# How does the side-instability angle of a vertical-comb scanner respond to changes in the comb, the springs and the drive?

## Question

I am modelling a silicon-on-insulator scanning mirror driven by a staggered vertical comb with side gaps $g$ = 5 µm. For everything else I assume round model values:

- $N$ = 100 moving fingers, reaching from $r_1$ = 100 µm to $r_2$ = 300 µm from the torsion axis;
- a height $H$ = 50 µm for both the moving and the fixed fingers;
- a torsional stiffness $k_t$ = 2 × 10⁻⁷ N m/rad and a lateral stiffness $k_y$ = 100 N/m;
- vacuum in the gaps, centred fingers and zero overlap at rest.

As I raise the dc voltage the mirror tilts, until at some angle the moving fingers snap sideways towards the fixed ones. What happens to that angle, and to the voltage needed to reach it, if I make one of these changes?

1. Double the number of fingers, their length, or the permittivity in the gaps.
2. Halve the gap.
3. Double one stiffness, or both.
4. Let the combs overlap by 2 µm at rest.
5. Shift the moving comb off centre by 0.25 µm.
6. Control the charge instead of the voltage.

I would like to see the sign and size of each effect by reasoning first, and then by calculation.

## Answer

For centred combs starting at zero overlap, the static scan is stable below

$$\theta_c=g\sqrt{\frac{k_y}{2k_t}},$$

which contains neither the finger number, nor the finger length, nor the permittivity. The argument that gives this limit also predicts all six responses.

### Premises

The mirror and the moving comb form one rigid body with two degrees of freedom: the tilt $\theta$, in radians in all formulas, and a translation $y$ along the torsion axis, across the gaps. The springs are linear and uncoupled, and all other motions are held fixed. The voltage $V$ is raised quasi-statically.

The fingers are conductors, and each moving finger runs between two fixed ones, with gaps $g-y$ and $g+y$. The field is taken as the parallel-plate field between overlapping side walls, in a medium of permittivity $\varepsilon$, with no fringing field and no other capacitance. Angles are treated as small, so a point of a finger at distance $r$ from the axis dips into the fixed comb by $r\theta$. The tip depth must stay below $H$, so that the overlap keeps growing with the tilt.

### The limit

Adding the two sides of all fingers gives the capacitance

$$C=N\varepsilon\int_{r_1}^{r_2} r\theta\,dr\left(\frac1{g-y}+\frac1{g+y}\right)=\frac{c\,\theta}{1-y^2/g^2},\qquad c=\frac{N\varepsilon\,(r_2^2-r_1^2)}{g}.\tag{1}$$

At fixed voltage, a stable equilibrium is a minimum of the potential energy that includes the work of the source:

$$U=\tfrac12k_t\theta^2+\tfrac12k_yy^2-\tfrac12CV^2.\tag{2}$$

At $y=0$ the side forces cancel, and the torque balance $\partial U/\partial\theta=0$ reads

$$k_t\theta=\tfrac12cV^2.\tag{3}$$

There the second derivatives, written with subscripts, are $U_{\theta\theta}=k_t$, $U_{\theta y}=0$ and

$$U_{yy}=k_y-\frac{cV^2\theta}{g^2}=k_y-\frac{2k_t\theta^2}{g^2},\tag{4}$$

where the last step uses (3). The tilt is stable, but the net lateral stiffness falls with the square of the angle. Setting it to zero, and finding the voltage from (3), gives

$$\theta_c=g\sqrt{\frac{k_y}{2k_t}},\qquad V_c=\frac{g\,(2k_tk_y)^{1/4}}{\sqrt{N\varepsilon\,(r_2^2-r_1^2)}}.\tag{5}$$

For your model, $c$ = 14.2 pF/rad, $\theta_c$ = 4.53° and $V_c$ = 47.2 V. At that angle the finger tips are 23.7 µm deep.

The same result can be put in a form suited to predictions. Because $C$ is proportional to $\theta$, (3) says that holding an angle $\theta$ takes a field energy $\tfrac12CV^2=k_t\theta^2$, whatever comb supplies it. A small side shift raises $C$ by the fraction $y^2/g^2$, so it lowers $U$ by $k_t\theta^2y^2/g^2$, while the lateral spring charges $\tfrac12k_yy^2$. The limit is the angle at which the two are equal.

### 1. More fingers, longer fingers, higher permittivity

Each of these changes raises $c$ and leaves $g$, $k_t$ and $k_y$ alone. At a given angle, $V^2$ falls by the factor by which $c$ rises, so the field energy and the side pull stay the same. The prediction is no change of the angle, and a voltage lower in proportion to $1/\sqrt c$.

Doubling $N$ or $\varepsilon$ doubles $c$, so the voltage ratio is $1/\sqrt2$. Doubling the length at fixed $r_1$ moves the tips to 500 µm and multiplies $r_2^2-r_1^2$ by 3, so the voltage ratio is $1/\sqrt3$.

### 2. Half the gap

Halving $g$ doubles $c$, so a given voltage produces twice the angle. A given angle, however, still takes the field energy $k_t\theta^2$, and the fraction $y^2/g^2$ is now four times as large. The side pull therefore matches the spring at half the angle.

Reaching half the angle with twice the $c$ takes a quarter of $V^2$. The prediction is that both the limiting angle and its voltage are halved.

### 3. Stiffer springs

With $k_y$ doubled, the suspension withstands twice the field energy. That energy grows as $\theta^2$, so the angle rises by $\sqrt2$. Since $V^2\propto\theta$, the voltage rises by $2^{1/4}$.

With $k_t$ doubled, each angle takes twice the field energy, so the limiting angle falls by $\sqrt2$. The torque $k_t\theta$ at the limit still rises by $\sqrt2$, and the voltage again rises by $2^{1/4}$.

With both doubled, the effects on the angle cancel and those on the voltage multiply to $\sqrt2$.

### Calculation for changes 1 to 3

The last two columns come from (5) with the changed parameters. Their ratios to the first row are the predicted ones.

| Change | Predicted angle ratio | Predicted voltage ratio | $\theta_c$ (degrees) | $V_c$ (V) |
|---|---|---|---|---|
| None | 1 | 1 | 4.53 | 47.2 |
| $N$ doubled | 1 | $1/\sqrt2$ | 4.53 | 33.4 |
| $\varepsilon$ doubled | 1 | $1/\sqrt2$ | 4.53 | 33.4 |
| Length doubled | 1 | $1/\sqrt3$ | 4.53 | 27.3 |
| $g$ halved | 1/2 | 1/2 | 2.26 | 23.6 |
| $k_y$ doubled | $\sqrt2$ | $2^{1/4}$ | 6.41 | 56.2 |
| $k_t$ doubled | $1/\sqrt2$ | $2^{1/4}$ | 3.20 | 56.2 |
| Both doubled | 1 | $\sqrt2$ | 4.53 | 66.8 |

### 4. Overlap at rest

**Reasoning.** A uniform initial depth $h_0$ adds the area $h_0(r_2-r_1)$ to each side wall. In (1) this replaces $\theta$ by $\theta+\theta_0$, with

$$\theta_0=\frac{2h_0}{r_1+r_2}.$$

The torque depends on the slope $\partial C/\partial\theta$, which is unchanged. The side pull depends on $C$ itself, which has grown, so the limit must fall. In (4), one of the two factors of $\theta$ comes from the torque and the other from the overlap. The shift $\theta_0$ affects one factor of the two, so to first order the limit falls by $\theta_0/2$.

For $h_0$ = 2 µm, $\theta_0$ is 0.573°, and the predicted loss is 6.32 %.

**Calculation.** Equation (3) still holds, and the lateral stiffness becomes $k_y-2k_t\theta(\theta+\theta_0)/g^2$. It vanishes when $\theta(\theta+\theta_0)=\theta_c^2$, that is, at

$$\theta_{\max}=\sqrt{\theta_c^2+\frac{\theta_0^2}{4}}-\frac{\theta_0}{2},\qquad V_{\max}=V_c\sqrt{\frac{\theta_{\max}}{\theta_c}}.\tag{6}$$

This gives 4.25° at 45.8 V, a loss of 6.12 % in angle. The finger dimensions now enter the limit through $\theta_0$, while $N$ and $\varepsilon$ still drop out.

### 5. A comb that is off centre

Let the lateral spring be relaxed at $y=\delta>0$, with $y$ still measured from the middle of the gap. Define

$$d=\frac{\delta}{g},\qquad u=\frac yg,\qquad t=\frac{\theta}{\theta_c},\qquad v=\frac{V}{V_c}.$$

**Reasoning.** The side forces no longer cancel, and the comb drifts towards the nearer wall, where the pull is stronger. The limit must therefore fall.

Near the limit, the lateral balance has three terms. The net restoring force is of order $(1-t)u$, by (4). The offset contributes a term of order $d$. The first nonlinear part of the pull is of order $u^3$, because $C$ is even in $y$. The balance is lost when the three are comparable, so $u\sim d^{1/3}$ and $1-t\sim d^{2/3}$.

Your offset is 5 % of the gap. The predicted loss is of order $d^{2/3}$, or 14 %, which is larger than the fractional offset itself.

**Calculation.** In units of $k_t\theta_c^2=\tfrac12k_yg^2$, the energy is

$$W=\tfrac12t^2+(u-d)^2-\frac{v^2t}{1-u^2}.$$

Setting both first derivatives to zero and eliminating $v$ from the lateral equation gives

$$v^2=t\,(1-u^2),\qquad t^2=\frac{(u-d)(1-u^2)}{u}.\tag{7}$$

The scan starts at $u=d$, $t=0$. At equilibrium the second derivatives are

$$W_{tt}=1,\qquad W_{tu}=-\frac{2tu}{1-u^2},\qquad W_{uu}=2-\frac{2t^2(1+3u^2)}{(1-u^2)^2}.$$

The mixed term is now nonzero, because a side shift changes the torque. Since $W_{tt}>0$, the state is stable while the determinant $D=W_{tt}W_{uu}-W_{tu}^2$ is positive. With (7),

$$D=2\left[1-\frac{t^2(1+5u^2)}{(1-u^2)^2}\right]=\frac{2\left[d\,(1+5u^2)-6u^3\right]}{u\,(1-u^2)}.\tag{8}$$

It vanishes at the shift $u_*$ given by the first of the following equations, and the other two then follow from (7):

$$d=\frac{6u_*^3}{1+5u_*^2},\qquad \frac{\theta_{\max}}{\theta_c}=\frac{1-u_*^2}{\sqrt{1+5u_*^2}},\qquad \frac{V_{\max}}{V_c}=\frac{1-u_*^2}{(1+5u_*^2)^{1/4}}.\tag{9}$$

The right side of the first equation rises monotonically from 0 to 1 as $u_*$ goes from 0 to 1, so there is one root. That root is also the maximum of $v^4=(u-d)(1-u^2)^3/u$ along the scan, so the branch does not continue to higher voltage. Equilibria with $u<0$ have $D<0$ and are unstable.

For $d=0$, (8) gives $D<0$ at every off-centre equilibrium. A centred comb driven past $V_c$ thus has no stable position to move to, which is the snap you describe.

For small $d$, (9) gives $u_*\simeq(d/6)^{1/3}$ and

$$1-\frac{\theta_{\max}}{\theta_c}\simeq\frac72\left(\frac d6\right)^{2/3},\tag{10}$$

which confirms the predicted exponent and supplies the coefficient. The table gives your offset together with a smaller and a larger one.

| $\delta$ (µm) | Loss from (10) (%) | Loss from (9) (%) | $\theta_{\max}$ (degrees) | $V_{\max}$ (V) |
|---|---|---|---|---|
| 0.05 | 4.92 | 4.92 | 4.31 | 45.7 |
| 0.25 | 14.4 | 14.3 | 3.88 | 42.7 |
| 0.5 | 22.8 | 22.7 | 3.50 | 39.8 |

With your offset, the comb is 1.09 µm from the middle of the gap when it loses stability.

The limiting angle $\theta_{\max}$ is plotted below against the offset $\delta$, for $g$ = 5 µm, the original springs and zero overlap at rest. It falls most steeply at the smallest offsets, so that a shift of only 1 % of the gap already costs 4.92 % of the centred limit $\theta_c$. The two-thirds power law (10) stays close to the full result (9) well beyond your offset of 0.25 µm.

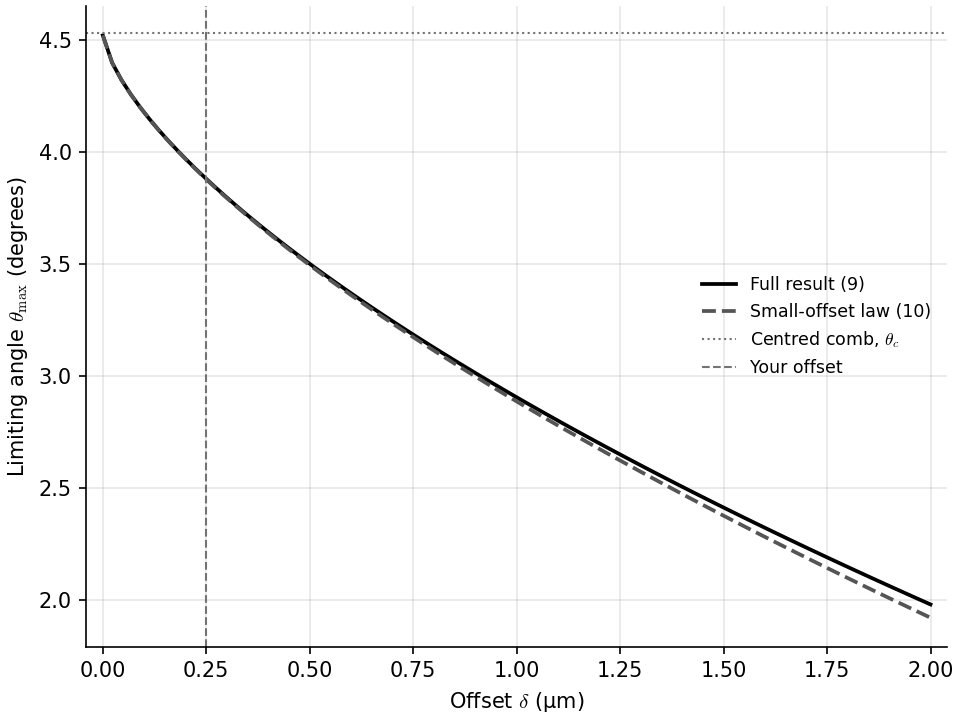

### 6. Charge control

**Reasoning.** Return to the centred comb with zero initial overlap. Its capacitance has no term linear in $y$, so a small side shift at fixed charge leaves the voltage unchanged to first order. The side force $\tfrac12V^2\,\partial C/\partial y$ is then the same to first order in $y$ under both kinds of drive. The prediction is no change of the limit.

**Calculation.** At fixed charge $Q$ the energy is

$$U^{Q}=\tfrac12k_t\theta^2+\tfrac12k_yy^2+\frac{Q^2\,(1-y^2/g^2)}{2c\,\theta}.$$

At $y=0$ the torque balance gives $Q^2=2ck_t\theta^3$. The mixed derivative vanishes, and

$$U^Q_{\theta\theta}=3k_t,\qquad U^Q_{yy}=k_y-\frac{Q^2}{c\,\theta g^2}=k_y-\frac{2k_t\theta^2}{g^2}.$$

Charge control triples the net torsional stiffness, but the lateral stiffness is again (4). The limit stays at 4.53°, reached at $Q$ = 52.9 pC, where the comb voltage is again 47.2 V.

### Getting more angle

By (5), a larger limiting angle needs a wider gap or a larger ratio $k_y/k_t$. The finger number can then set the voltage without affecting that angle. Doubling $g$ and taking four times as many fingers, at unchanged stiffnesses, doubles the limit to 9.06° at the same 47.2 V.

The tips then reach a depth of 47.4 µm. This is the greatest depth of any case above and is below $H$ = 50 µm, so all the cases satisfy the premise of a growing overlap.